# From the Leibniz rule to the commutator

## The general argument

**1. At "a quantum bracket": what is assumed.** Observables belong to an associative complex algebra with a unit $1$ and an adjoint, $(uv)^\dagger=v^\dagger u^\dagger$. Write $[u,v]=uv-vu$. The bracket $\{u,v\}$ is a second operation with values in the same algebra, and no relation to the commutator is supposed. There are three premises.

- **P1.** The bracket is bilinear and obeys the Leibniz rule in each slot, with the order of factors kept:
$$\{u_1u_2,v\}=\{u_1,v\}u_2+u_1\{u_2,v\},\qquad \{u,v_1v_2\}=\{u,v_1\}v_2+v_1\{u,v_2\}.$$
- **P2.** There is a Hermitian pair $x,p$ with $\{x,p\}=1$.
- **P3.** An element that commutes with the whole algebra, called central, is a number times $1$.

Setting both factors equal to $1$ in P1 gives $\{1,v\}=\{u,1\}=0$. The brackets of a set of generators therefore fix the bracket of any two polynomials in them, provided that different orders of expansion agree.

**2. At "expand in two ways": the terms that cancel.** Expanding $\{u_1u_2,v_1v_2\}$ in the first slot and then in the second gives

$$R_1=\{u_1,v_1\}v_2u_2+v_1\{u_1,v_2\}u_2+u_1\{u_2,v_1\}v_2+u_1v_1\{u_2,v_2\}.$$

The opposite order gives

$$R_2=\{u_1,v_1\}u_2v_2+u_1\{u_2,v_1\}v_2+v_1\{u_1,v_2\}u_2+v_1u_1\{u_2,v_2\}.$$

The two middle terms are common to both, so

$$R_1-R_2=[u_1,v_1]\{u_2,v_2\}-\{u_1,v_1\}[u_2,v_2].$$

A bracket has one value, so $R_1=R_2$. This is Dirac's identity,

$$\{u_1,v_1\}\,[u_2,v_2]=[u_1,v_1]\,\{u_2,v_2\}.\tag{1}$$

**3. At "the ratio is a constant": how to avoid dividing operators.** Take $(u_2,v_2)=(x,p)$ in (1) and define $C=[x,p]$. By P2, every pair $u,v$ then satisfies

$$[u,v]=\{u,v\}\,C.$$

To show that $C$ is central, replace $u_2$ in (1) by $wu_2$, with $w$ arbitrary. The commutator obeys the same product rule as the bracket, $[wu_2,v_2]=[w,v_2]u_2+w[u_2,v_2]$. After both sides are expanded, the terms with $u_2$ standing on the far right cancel by (1) applied to the pair $(w,v_2)$. What remains is

$$\{u_1,v_1\}\,w\,[u_2,v_2]=[u_1,v_1]\,w\,\{u_2,v_2\}.\tag{2}$$

With both pairs equal to $(x,p)$, equation (2) reads $wC=Cw$. Thus $C$ is central as a consequence of P1 and P2, and P3 makes it a number.

**4. At "with $\hbar$ real": where the $i$ comes from.** Since $x$ and $p$ are Hermitian, $C^\dagger=px-xp=-C$. Hence $C=i\hbar$ with $\hbar$ real, and under P1–P3

$$uv-vu=i\hbar\,\{u,v\}.\tag{3}$$

If $\hbar$ were zero, every element would be central and hence, by P3, a number times $1$; then $\{1,v\}=0$ would give $\{x,p\}=0$, contrary to P2. Thus $\hbar\neq0$, and the bracket equals $[u,v]/(i\hbar)$. It is then antisymmetric and obeys the Jacobi identity, although neither property was assumed. We identify $\hbar$ with the reduced Planck constant, taken positive.

**5. At "hence the canonical relations": one more premise.** Assign to Cartesian coordinates and momenta the values of their classical Poisson brackets,

$$\{x_i,p_j\}=-\{p_j,x_i\}=\delta_{ij},\qquad \{x_i,x_j\}=\{p_i,p_j\}=0.\tag{4}$$

Then (3) gives $[x_i,p_j]=i\hbar\delta_{ij}$, while coordinates commute among themselves, as do momenta. For one pair, the recursion $\{x,p^n\}=\{x,p^{n-1}\}p+p^{n-1}$ gives $\{x,p^n\}=np^{n-1}$ by induction. For every polynomial $f$, therefore,

$$[x,f(p)]=i\hbar f'(p).$$

For $L_x=yp_z-zp_y$ and $L_y=zp_x-xp_z$, the nonzero contributions come from pairing $z$ with $p_z$:

$$\{L_x,L_y\}=y\{p_z,z\}p_x+x\{z,p_z\}p_y=xp_y-yp_x=L_z.$$

Hence $[L_x,L_y]=i\hbar L_z$.

**6. At "the same as the Poisson bracket": why (4) is imposed on the generators.** For commuting variables, one ninth of the Poisson bracket of $x^3$ with $p^3$ is $x^2p^2$. So is one third of the Poisson bracket of $x^2p$ with $xp^2$. Represent the two mixed monomials by the Hermitian operators $xpx$ and $pxp$. Using (3), and moving each $p$ to the right with $px=xp-i\hbar$, gives

$$\tfrac19\{x^3,p^3\}=x^2p^2-2i\hbar\,xp-\tfrac23\hbar^2,$$

$$\tfrac13\{xpx,pxp\}=x^2p^2-2i\hbar\,xp-\tfrac13\hbar^2.$$

The two differ by $\hbar^2/3$. With these assignments, no operator for the classical $x^2p^2$ preserves both Poisson relations. The bracket in (3) is the quantum bracket built from (4) by P1.

## A two-mode model: an electron in a magnetic field

**7. At "kinetic momenta": two pairs in one plane.** Consider a nonrelativistic particle of charge $q$ and mass $m$ in the $xy$ plane, with spin omitted. A uniform field $B>0$ points along $+z$, and units are SI. With the vector potential $\mathbf A=(-By/2,\,Bx/2)$, the kinetic momenta $\boldsymbol\pi=\mathbf p-q\mathbf A$ are

$$\pi_x=p_x+\tfrac12qBy,\qquad \pi_y=p_y-\tfrac12qBx.$$

Bilinearity and (4) give $\{\pi_x,\pi_y\}=qB$, so the general rule predicts

$$[\pi_x,\pi_y]=i\hbar qB.\tag{5}$$

For an electron put $q=-e$, with $e>0$, and introduce the guiding-centre coordinates

$$X=x-\frac{\pi_y}{eB},\qquad Y=y+\frac{\pi_x}{eB}.$$

Again from bilinearity and (4), without any use of (3),

$$\{\pi_x,\pi_y\}=-eB,\qquad \{X,Y\}=\frac1{eB},\tag{6}$$

with the opposite signs for the reversed pairs. All other brackets among $\pi_x$, $\pi_y$, $X$ and $Y$ vanish.

**8. At "the same constant for all pairs": give each pair its own.** A single pair carries a single constant, so two pairs are the fewest in which constants can be compared. Take orthonormal states $|n,k\rangle$, with $n,k=0,1,2,\dots$, and the lowering operators

$$a|n,k\rangle=\sqrt n\,|n-1,k\rangle,\qquad b|n,k\rangle=\sqrt k\,|n,k-1\rangle.$$

All operators act on finite linear combinations of these states, a space that $a$, $b$ and their adjoints map into itself. There $[a,a^\dagger]=[b,b^\dagger]=1$, and operators of different modes commute. With two independent positive constants $\hbar_1$ and $\hbar_2$, define

$$\pi_x=\sqrt{\frac{\hbar_1eB}{2}}\,(a+a^\dagger),\qquad \pi_y=i\sqrt{\frac{\hbar_1eB}{2}}\,(a-a^\dagger),$$

$$X=\sqrt{\frac{\hbar_2}{2eB}}\,(b+b^\dagger),\qquad Y=-i\sqrt{\frac{\hbar_2}{2eB}}\,(b-b^\dagger).$$

These four Hermitian operators generate the algebra of the model. Since $[a+a^\dagger,a-a^\dagger]=-2$, and likewise for $b$,

$$[\pi_x,\pi_y]=-i\hbar_1eB,\qquad [X,Y]=\frac{i\hbar_2}{eB}.\tag{7}$$

Premise P3 holds here. A central element maps $|0,0\rangle$ to a vector annihilated by $a$ and $b$, hence to a multiple of $|0,0\rangle$. Because it commutes with $a^\dagger$ and $b^\dagger$, it multiplies every $|n,k\rangle$ by that same number.

**9. At "the two expansions agree": the model in closed form.** Suppose that a bracket on this algebra obeys P1 and has the values found in comment 7. Choose $(u_1,v_1)=(\pi_x,\pi_y)$ and $(u_2,v_2)=(X,Y)$. The middle terms of comment 2 vanish, and the two expansions of $\{\pi_xX,\pi_yY\}$ are

$$R_1=-eB\,YX+\frac{\pi_x\pi_y}{eB},\qquad R_2=-eB\,XY+\frac{\pi_y\pi_x}{eB}=R_1^\dagger.$$

The definitions give

$$\pi_x\pi_y=\frac{i\hbar_1eB}{2}\,(a^2-a^{\dagger2}-1),\qquad YX=-\frac{i\hbar_2}{2eB}\,(b^2-b^{\dagger2}+1).$$

In terms of the Hermitian operator

$$G=\frac i2\left[\hbar_1(a^2-a^{\dagger2})+\hbar_2(b^2-b^{\dagger2})\right],$$

the expansions become

$$R_1=G+\frac i2(\hbar_2-\hbar_1),\qquad R_2=G-\frac i2(\hbar_2-\hbar_1).\tag{8}$$

Three basis states suffice to show the disagreement. In the expectation value for $|0,0\rangle$, the product $\pi_x\pi_y$ passes through $|1,0\rangle$ and gives $-i\hbar_1eB/2$. The product $YX$ passes through $|0,1\rangle$ and gives $-i\hbar_2/(2eB)$. Thus $\langle R_1\rangle=-\langle R_2\rangle=i(\hbar_2-\hbar_1)/2$, and for $\hbar_1\neq\hbar_2$ the supposed bracket does not exist.

Conversely, for $\hbar_1=\hbar_2=\hbar$ the operation $[u,v]/(i\hbar)$ obeys P1 and, by (7), has the required values on the generators. By comment 1 it is the unique bracket that does so. The bracket therefore exists if and only if the two constants are equal, and it then satisfies (3) and (5). For the pair of products used above,

$$[\pi_xX,\pi_yY]=[\pi_x,\pi_y]\,YX+\pi_x\pi_y\,[X,Y]=i\hbar G,$$

which is $i\hbar$ times the common value in (8).

**10. At "for all $u$ and $v$": the model against the general rule.** Inverting the definitions of comment 7 gives

$$x=X+\frac{\pi_y}{eB},\quad y=Y-\frac{\pi_x}{eB},\quad p_x=\pi_x+\tfrac12eBy,\quad p_y=\pi_y-\tfrac12eBx.$$

Their commutators follow from (7).

| Pair | Assigned bracket | Commutator in the model | Rule (3) |
|---|---|---|---|
| $\pi_x,\pi_y$ | $-eB$ | $-i\hbar_1eB$ | $-i\hbar eB$ |
| $X,Y$ | $1/(eB)$ | $i\hbar_2/(eB)$ | $i\hbar/(eB)$ |
| $x,p_x$ or $y,p_y$ | $1$ | $i(\hbar_1+\hbar_2)/2$ | $i\hbar$ |
| $x,y$ | $0$ | $i(\hbar_2-\hbar_1)/(eB)$ | $0$ |
| $p_x,p_y$ | $0$ | $ieB(\hbar_2-\hbar_1)/4$ | $0$ |

The last two columns coincide when $\hbar_1=\hbar_2=\hbar$. With unequal constants, the two position coordinates fail to commute although their assigned bracket is zero. The Hamiltonian

$$H=\frac{\pi_x^2+\pi_y^2}{2m}=\hbar_1\omega_c\left(a^\dagger a+\tfrac12\right),\qquad \omega_c=\frac{eB}{m},$$

contains no $\hbar_2$. Its eigenvalues, the Landau levels, thus place no condition on the second constant: the equality comes from the Leibniz rule applied to products of the two modes.

**11. At "represent by matrices": why the ladders cannot end.** The trace of a commutator of $N\times N$ matrices is zero, whereas the right side of (5) would have trace $i\hbar qBN$. No finite matrices satisfy (5) for $B\neq0$.

Set $\hbar_1=\hbar$, keep the levels $n=0,\dots,N-1$ of the first mode, and let $P$ project on the highest of them. The truncated product $aa^\dagger$ has the value $0$ on that level in place of $N$, so the truncated momenta obey

$$[\pi_x,\pi_y]=i\hbar qB\,(1-NP).$$

Relation (5) holds on the lowest $N-1$ levels, and the highest level cancels their trace. For $N=2$, in terms of the Pauli matrices and with $n=0$ listed first,

$$\pi_x=\sqrt{\frac{\hbar eB}{2}}\,\sigma_x,\qquad \pi_y=-\sqrt{\frac{\hbar eB}{2}}\,\sigma_y,\qquad [\pi_x,\pi_y]=i\hbar qB\,\sigma_z.$$

The lower level has the value required by (5), and the upper level has the opposite sign.

**12. At "an electron in 10 T": the numbers.** Take the free-electron mass and $\hbar_1=\hbar_2=\hbar$.

| Quantity | Formula | Value |
|---|---|---|
| Momentum commutator divided by $i$ | $\hbar qB$ | −1.69 × 10⁻⁵² kg² m²/s² |
| Guiding-centre commutator divided by $i$ | $\ell^2=\hbar/(eB)$ | 65.8 nm² |
| Magnetic length | $\ell$ | 8.11 nm |
| Landau level spacing | $\hbar\omega_c$ | 1.16 meV |
| Spread of $\pi_x$ or $\pi_y$ for $n=0$ | $\sqrt{\hbar eB/2}$ | 9.19 × 10⁻²⁷ kg m/s |

Dividing either commutator by $i$ times its bracket (6) returns the same constant, 1.05 × 10⁻³⁴ J s. Robertson's inequality for Hermitian operators, $\Delta u\,\Delta v\ge|\langle[u,v]\rangle|/2$, turns (5) into $\Delta\pi_x\,\Delta\pi_y\ge\hbar eB/2$, and the level $n=0$ attains this bound.

For comparison, keep $\hbar_1=\hbar$ and take an assumed model ratio $\hbar_2/\hbar_1$ of 1.1. The level spacing is unchanged, but the two expansions in (8) differ by $i$ times 1.05 × 10⁻³⁵ J s. The commutator $[x,y]$ becomes $i$ times 6.58 nm², so every state of this model has $\Delta x\,\Delta y$ of at least 3.29 nm². By (8) and the table in comment 10, the two defects are proportional,

$$R_1-R_2=eB\,[x,y],$$

so in this model the two orders of the Leibniz expansion agree precisely when the electron's position coordinates commute.

The ratio $\hbar_2/\hbar_1$ is varied in the figure at fixed $\hbar_1=\hbar$, and the imaginary parts of $\langle R_1\rangle$ and $\langle R_2\rangle$ in the state $|0,0\rangle$ are plotted with that of $eB\,[x,y]$, all in units of $\hbar$, in which they do not depend on $B$. The two expansions have opposite slopes, and their difference is the line for $eB\,[x,y]$. All three lines pass through zero at $\hbar_2=\hbar_1$, the only point at which the bracket exists.

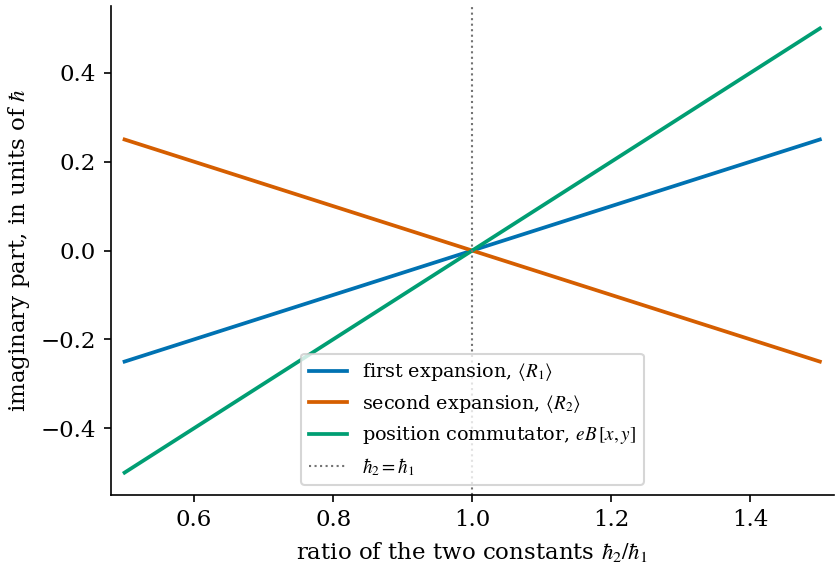

